Laser fluence needed to decompose a buried GaN interface

The question

A GaN layer grown on sapphire by hydride vapour epitaxy is to be separated from its substrate. A laser pulse of wavelength 355 nm and length τ = 5 ns enters through the sapphire and heats the buried interface until the GaN there decomposes, 2 GaN → 2 Ga + N₂. The fluence F is the pulse energy incident on unit area of the wafer. The threshold F_th is the smallest fluence that brings the interface to the decomposition temperature.

In which direction, and by how much, does the required fluence move when one of the following changes is made and all else is kept?

1. The pulse is made longer.
2. The wafer is preheated.
3. A smaller share of the light is absorbed.
4. The thermal conductivity of one solid is halved.
5. The pulse is triangular instead of square.
6. The GaN layer is made thin.
7. The light is absorbed over a finite depth.
8. A finite thickness of GaN is decomposed, at the cost of its latent heat.

The model

The coordinate x is normal to the interface, with GaN (index 1) at x > 0 and sapphire (index 2) at x < 0. Time t is counted from the start of the pulse. Five premises set the range of validity.

P1. Heat flows by Fourier conduction along x, under a laterally uniform beam. The solids are in perfect thermal contact and start at a uniform temperature T₀. Each has a constant conductivity k and a constant heat capacity per unit volume C.

P2. The pulse is square: the irradiance is F/τ for 0 < t < τ and zero otherwise.

P3. Both solids are thermally thick, that is, they are treated as half-spaces.

P4. The sapphire is transparent, and a fraction A of the incident light turns into heat at once in the plane x = 0.

P5. Decomposition sets in at a fixed temperature T_d and takes up no heat.

Changes 1 to 4 keep all five premises. Changes 5 to 8 replace P2 to P5, one each.

The photon energy, 3.49 eV, lies above the GaN band gap of 3.44 eV (compiled value, Wing 2021), so the GaN can absorb the light across its gap. The conductivities are compiled lattice values for 300 K (Toher 2017), k₁ = 210 W/(m K) and k₂ = 30 W/(m K), and P1 holds them fixed at all temperatures. The assumed parameters are C₁ = 3 J/(cm³ K), C₂ = 4 J/(cm³ K), A = 0.8 and T_d = 1200 K. The wafer starts at T₀ = 300 K. Every fluence below rests on these assumptions and is a result of the model.

The threshold formula

Let θ(x,t) = T − T₀ be the temperature rise, D = k/C the diffusivity and e = √(kC) the effusivity. In each solid ∂θ/∂t = D ∂²θ/∂x². Write Θ(x,p) for the Laplace transform of θ in time, and Q(p) for that of q(t), the heat released at the interface per unit area and time. Since θ starts from zero, pΘ = D ∂²Θ/∂x². The solution that is continuous at the interface and decays away from it is, in solid j,

Θ(x,p) = Θ(0,p) exp[−|x|√(p/Dⱼ)].   (1)

By Fourier's law the transformed flux into solid j is kⱼ√(p/Dⱼ) Θ(0,p) = eⱼ√p Θ(0,p). The two fluxes add up to the source:

Q(p) = E√p Θ(0,p), with E = e₁ + e₂.   (2)

The solids therefore act as two heat sinks in parallel, and solid j takes the share fⱼ = eⱼ/E of the heat at every instant. Because 1/√p is the transform of 1/√(πt), the convolution theorem turns (2) into

θ(0,t) = [1/(E√π)] ∫₀ᵗ q(t′) dt′/√(t − t′).   (3)

For the square pulse q has the constant value q₀ = AF/τ, and (3) gives θ(0,t) = 2q₀√t/(E√π) while the pulse lasts. Afterwards √t is replaced by √t − √(t − τ), which decreases with time. The peak comes at the end of the pulse:

θ_peak = 2AF/[(e₁ + e₂)√(πτ)].   (4)

Setting θ_peak = T_d − T₀ gives the threshold,

F_th = (e₁ + e₂)(T_d − T₀)√(πτ)/(2A).   (5)

For reasoning, introduce the diffusion lengths Lⱼ = √(Dⱼτ). Since eⱼ√τ = CⱼLⱼ, equation (5) can be written

A F_th = (√π/2)(C₁L₁ + C₂L₂)(T_d − T₀).   (6)

This is a heat budget. The absorbed energy equals what is needed to raise two slabs, of effective depths (√π/2)L₁ and (√π/2)L₂, to the decomposition temperature.

The reference case

The inputs give e₁ = 2.51 × 10⁴ and e₂ = 1.10 × 10⁴, both in W √s/(m² K). The GaN takes the share f₁ = 0.696 of the heat and the sapphire f₂ = 0.304. The diffusion lengths are L₁ = 592 nm and L₂ = 194 nm. The interface has to rise by 900 K, and (5) gives the reference threshold

F₀ = 254 mJ/cm²,

which corresponds to an irradiance of 50.8 MW/cm². All changes are measured against F₀.

Change 1: a longer pulse

The pulse is stretched to 20 ns, four times its length.

Reasoning. Diffusion lengths grow as the square root of time, so the heat spreads twice as far into each solid. The budget (6) has twice the heat capacity to fill, and the threshold doubles. Twice the energy in four times the time means half the irradiance.

Calculation. Equation (5) gives 508 mJ/cm², at 25.4 MW/cm². If the fluence is left at F₀, equation (4) puts the peak temperature at 750 K, below T_d. A longer pulse thus needs more energy and less power.

Change 2: a preheated wafer

The starting temperature is raised to 600 K.

Reasoning. The laser supplies the difference T_d − T₀, and the response is linear in the source. Preheating removes a third of that difference, so the threshold falls by a third.

Calculation. Equation (5) gives 169 mJ/cm². The threshold is a straight line in T₀ that falls by 0.282 mJ/cm² per kelvin and reaches zero at T₀ = T_d. To offset the longer pulse of change 1, the required rise would have to be halved, which means starting at 750 K.

Change 3: less light absorbed

The absorbed fraction drops to an assumed A = 0.6, three quarters of its reference value.

Reasoning. The solids respond to the absorbed energy AF. That product must stay the same, so the incident fluence rises by the factor 4/3.

Calculation. Equation (5) gives 339 mJ/cm². With the fluence left at F₀ the interface peaks at 975 K, again below T_d. By the exponents in (5), a small relative change of A moves the threshold twice as far as the same relative change of τ, and in the opposite direction.

Change 4: a halved conductivity

Either k₁ or k₂ is halved, with the heat capacities kept.

Reasoning. A poorer conductor draws less heat from the interface, so the threshold falls. The effect is damped twice: k enters under a square root, and each solid carries just its own share of the heat. Halving k lowers an effusivity by about three tenths. The GaN carries about seven tenths of the heat, so halving k₁ should save about a fifth of the fluence. Halving k₂ should save about a tenth.

Calculation. Replacing eⱼ by eⱼ/√2 in (5) gives

F_th/F₀ = 1 − fⱼ(1 − 1/√2).   (7)

Halving k₁ gives 202 mJ/cm², a fall of 20.4 %. Halving k₂ gives 232 mJ/cm², a fall of 8.90 %. For small changes, differentiation of (5) gives ∂ ln F_th/∂ ln kⱼ = fⱼ/2, which is 0.348 for the GaN and 0.152 for the sapphire. The same sensitivities apply to the heat capacities, since k and C enter (5) as a product.

Change 5: a triangular pulse

Replace P2 by a symmetric triangle of base 2τ and the same fluence. Its peak flux is still q₀, and its full width at half maximum is still τ.

Reasoning. The kernel in (3) weights heat more strongly the more recently it was delivered. Among pulses of given energy whose flux does not exceed q₀, the square pulse packs the heat closest to the moment of peak temperature. The triangle therefore heats less, and the threshold rises. Its heat arrives over an effective time between τ and 2τ, so (5) suggests a factor between 1 and √2.

Calculation. The triangle is a ramp q₀t/τ from which a ramp of twice the slope is subtracted from t = τ onward. With u = t/τ, equation (3) gives for 1 ≤ u ≤ 2

θ(0,t)/θ_peak = (2/3)[u^(3/2) − 2(u − 1)^(3/2)],   (8)

where θ_peak is the square-pulse value (4). The interface warms before this interval and cools after it. The derivative of (8) vanishes when √u = 2√(u − 1), that is at u = 4/3, when the irradiance is already falling. There the ratio is 4/(3√3). The threshold rises by the factor 3√3/4 = 1.30, inside the predicted range, to 330 mJ/cm². This factor does not contain τ, so the √τ law holds for the triangle too.

Change 6: a thin GaN layer

Replace P3 by a GaN layer of thickness h with a thermally insulated outer face. The sapphire remains a half-space.

Reasoning. Heat that would have travelled beyond h now stays near the interface, so the threshold falls. When h is several times L₁, little heat reaches the outer face and the change is small. When h is below the effective depth (√π/2)L₁, put h in place of that depth in the budget (6). This gives the estimate F_th/F₀ ≈ f₂ + 2f₁h/(√π L₁), which is 0.70 for h = 300 nm. As h goes to zero the sapphire is the sole heat sink and the ratio tends to f₂.

Calculation. In the layer Θ is proportional to cosh[(h − x)√(p/D₁)], which has zero slope at x = h. In (2), e₁ is then replaced by e₁ tanh[h√(p/D₁)]. Define w = exp[−2h√(p/D₁)] and r = (e₁ − e₂)/E = 0.392. The tanh equals (1 − w)/(1 + w), so Θ(0,p) is multiplied by

(1 + w)/(1 − rw) = 1 + (1 + r) Σ rⁿ⁻¹wⁿ,

with the sum over n = 1, 2, 3, … The inverse transform of p^(−3/2) exp(−a√p) is 2√t ierfc[a/(2√t)], where ierfc y = exp(−y²)/√π − y erfc y. Inverting term by term shows that the rise at t = τ is (4) multiplied by

G = 1 + (1 + r)√π Σ rⁿ⁻¹ ierfc(nh/L₁).   (9)

The interface is the hottest plane while heat enters there. By the maximum principle for the heat equation, the highest temperature cannot grow once the source is off. The peak is therefore still at t = τ, and F_th = F₀/G.

For h = 300 nm the ratio 1/G is 0.652, within a tenth of the estimate, and the threshold is 166 mJ/cm². For h = 1000 nm the ratio is 0.990. For h = 2000 nm it falls short of 1 by 5.9 × 10⁻⁷. With r positive, every term of the sum shrinks as h grows, so a still thicker layer is closer yet to the half-space of P3. At h = 0 the sum is geometric and gives G = 1/f₂, as predicted.

Change 7: a finite absorption depth

Replace the plane source of P4 by a source (q₀/δ) exp(−x/δ) per unit volume in the GaN, with an assumed absorption depth δ = 100 nm. The absorbed energy is unchanged, and the threshold still refers to the temperature at x = 0.

Reasoning. Heat released at some depth reaches the interface late and weakened, so the threshold rises. The source is displaced by δ on average, within a heated zone of size L₁. The relative rise should be of order δ/L₁ = 17 %.

Calculation. Linear conduction obeys reciprocity: a source at depth x heats the interface as much as an equal source at the interface heats depth x. By (1), a source at depth x thus acts with the weight exp[−x√(p/D₁)]. Averaging this weight over the absorption profile gives, for a source switched on at t = 0,

Θ(0,p) = q₀/{E p^(3/2) [1 + δ√(p/D₁)]}.

With b = √D₁/δ the inverse transform is

θ(0,t) = (q₀/E){2√(t/π) − [1 − exp(b²t) erfc(b√t)]/b}.   (10)

The heating rate, (q₀/E) b exp(b²t) erfc(b√t), decreases with time. Switching the source off subtracts the same response delayed by τ, whose rate is larger, so the interface cools from t = τ onward. With z = L₁/δ, the peak is (4) multiplied by

B = 1 − [√π/(2z)][1 − exp(z²) erfc z],   (11)

and F_th = F₀/B. Here z = 5.92 and B = 0.864. The threshold is 294 mJ/cm², a rise of 15.7 %, close to the estimate.

Heat crosses x = 0 from the GaN into the sapphire, so by Fourier's law the temperature there increases with x. The hottest plane now lies inside the GaN, and it reaches T_d at a lower fluence than the interface does.

Since z depends on τ, the √τ law is modified. Stretching the pulse to 20 ns multiplies the threshold by 1.86, less than the factor 2 of change 1.

Change 8: latent heat

Replace P5 as follows. Once the interface reaches T_d it stays there, and the heat that is not conducted away decomposes GaN irreversibly, with an assumed latent heat Λ = 10 kJ/cm³. The reaction zone is treated as the plane x = 0, with A and the thermal contact unchanged. The aim is to decompose a thickness d = 20 nm, which takes the energy W = Λd = 20 mJ/cm².

Reasoning. The onset stays at F₀, since no latent heat is spent before T_d is reached, but at F₀ nothing has yet decomposed. The reaction needs an extra incident fluence W/A = 25 mJ/cm². This is a lower bound on the increase. The stronger pulse keeps the interface hotter throughout than in the reference case, so more heat is also lost by conduction.

Calculation. During the first part of the pulse θ(0,t) is proportional to F√t. The interface therefore reaches T_d at a time t₀ given by √(t₀/τ) = F₀/F. Call this ratio s. Equation (2), written as Q = (E/√p) pΘ(0,p), gives the conducted flux for a prescribed temperature history:

q_c(t) = (E/√π) ∫₀ᵗ [dθ(0,t′)/dt′] dt′/√(t − t′).

The heating rate is q₀/[E√(πt′)] before t₀ and zero afterwards. For t₀ < t < τ the integral is

q_c(t) = (2q₀/π) arcsin √(t₀/t).   (12)

The surplus q₀ − q_c drives the reaction until the pulse ends and the interface cools. Integrating it from t₀ to τ gives

W = (2AF/π)[arccos s − s√(1 − s²)], with s = F₀/F.   (13)

For the chosen W the root is s = 0.830. The interface reaches T_d at t₀ = 3.45 ns, and the required fluence is 306 mJ/cm². The increase over F₀, 51.9 mJ/cm², is about twice the lower bound.

The latent heat does not grow with the pulse length, so it too modifies the √τ law. Solving (13) with the threshold of change 1 in place of F₀ gives 572 mJ/cm² for the 20 ns pulse. That is 1.87 times the value for the short pulse, again less than 2.

The reference case and the triangular pulse give parallel straight lines of slope 1/2 in the logarithmic plot of required fluence against pulse length, while changes 6 to 8 bend away from this √τ law. The thin layer (h = 300 nm) falls further below the reference line as the pulse gets longer and more heat reaches its outer face, whereas the absorption depth (δ = 100 nm) and the latent heat (d = 20 nm) raise the fluence by the largest factor for short pulses. Each curve replaces one premise and keeps the reference values of all other inputs, including A = 0.8 and T₀ = 300 K.

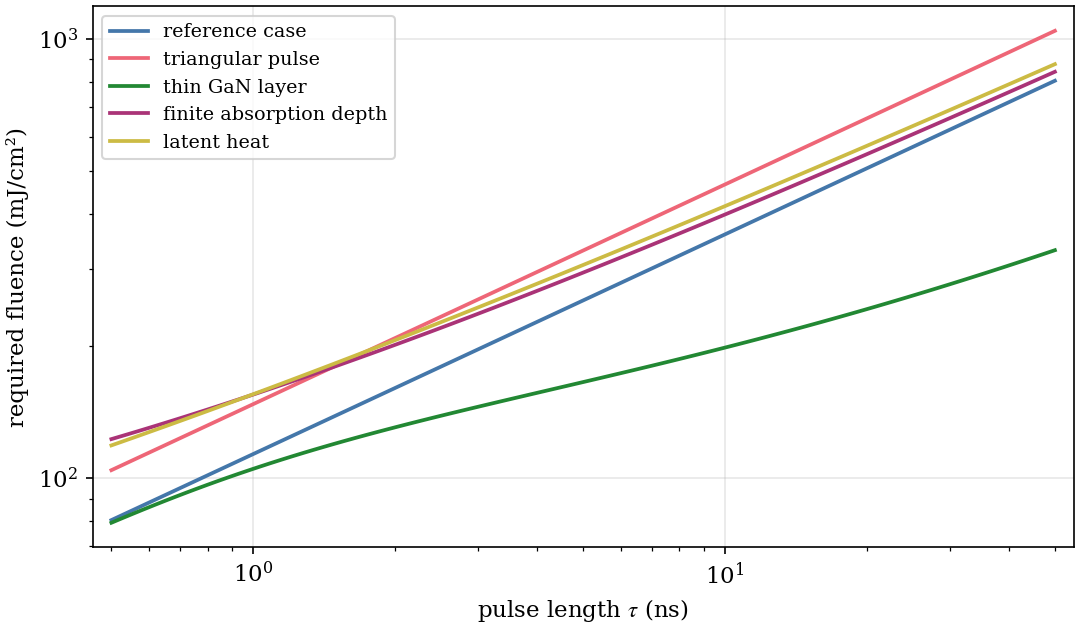

The answers together

Each line gives the required fluence in the model and its ratio to F₀ = 254 mJ/cm².

1. Pulse of 20 ns: 508 mJ/cm², ratio 2
2. Wafer at 600 K: 169 mJ/cm², ratio 0.667
3. Absorbed fraction 0.6: 339 mJ/cm², ratio 1.33
4a. GaN conductivity halved: 202 mJ/cm², ratio 0.796
4b. Sapphire conductivity halved: 232 mJ/cm², ratio 0.911
5. Triangular pulse: 330 mJ/cm², ratio 1.30
6. GaN layer of 300 nm: 166 mJ/cm², ratio 0.652
7. Absorption depth of 100 nm: 294 mJ/cm², ratio 1.16
8. Decomposed thickness of 20 nm: 306 mJ/cm², ratio 1.20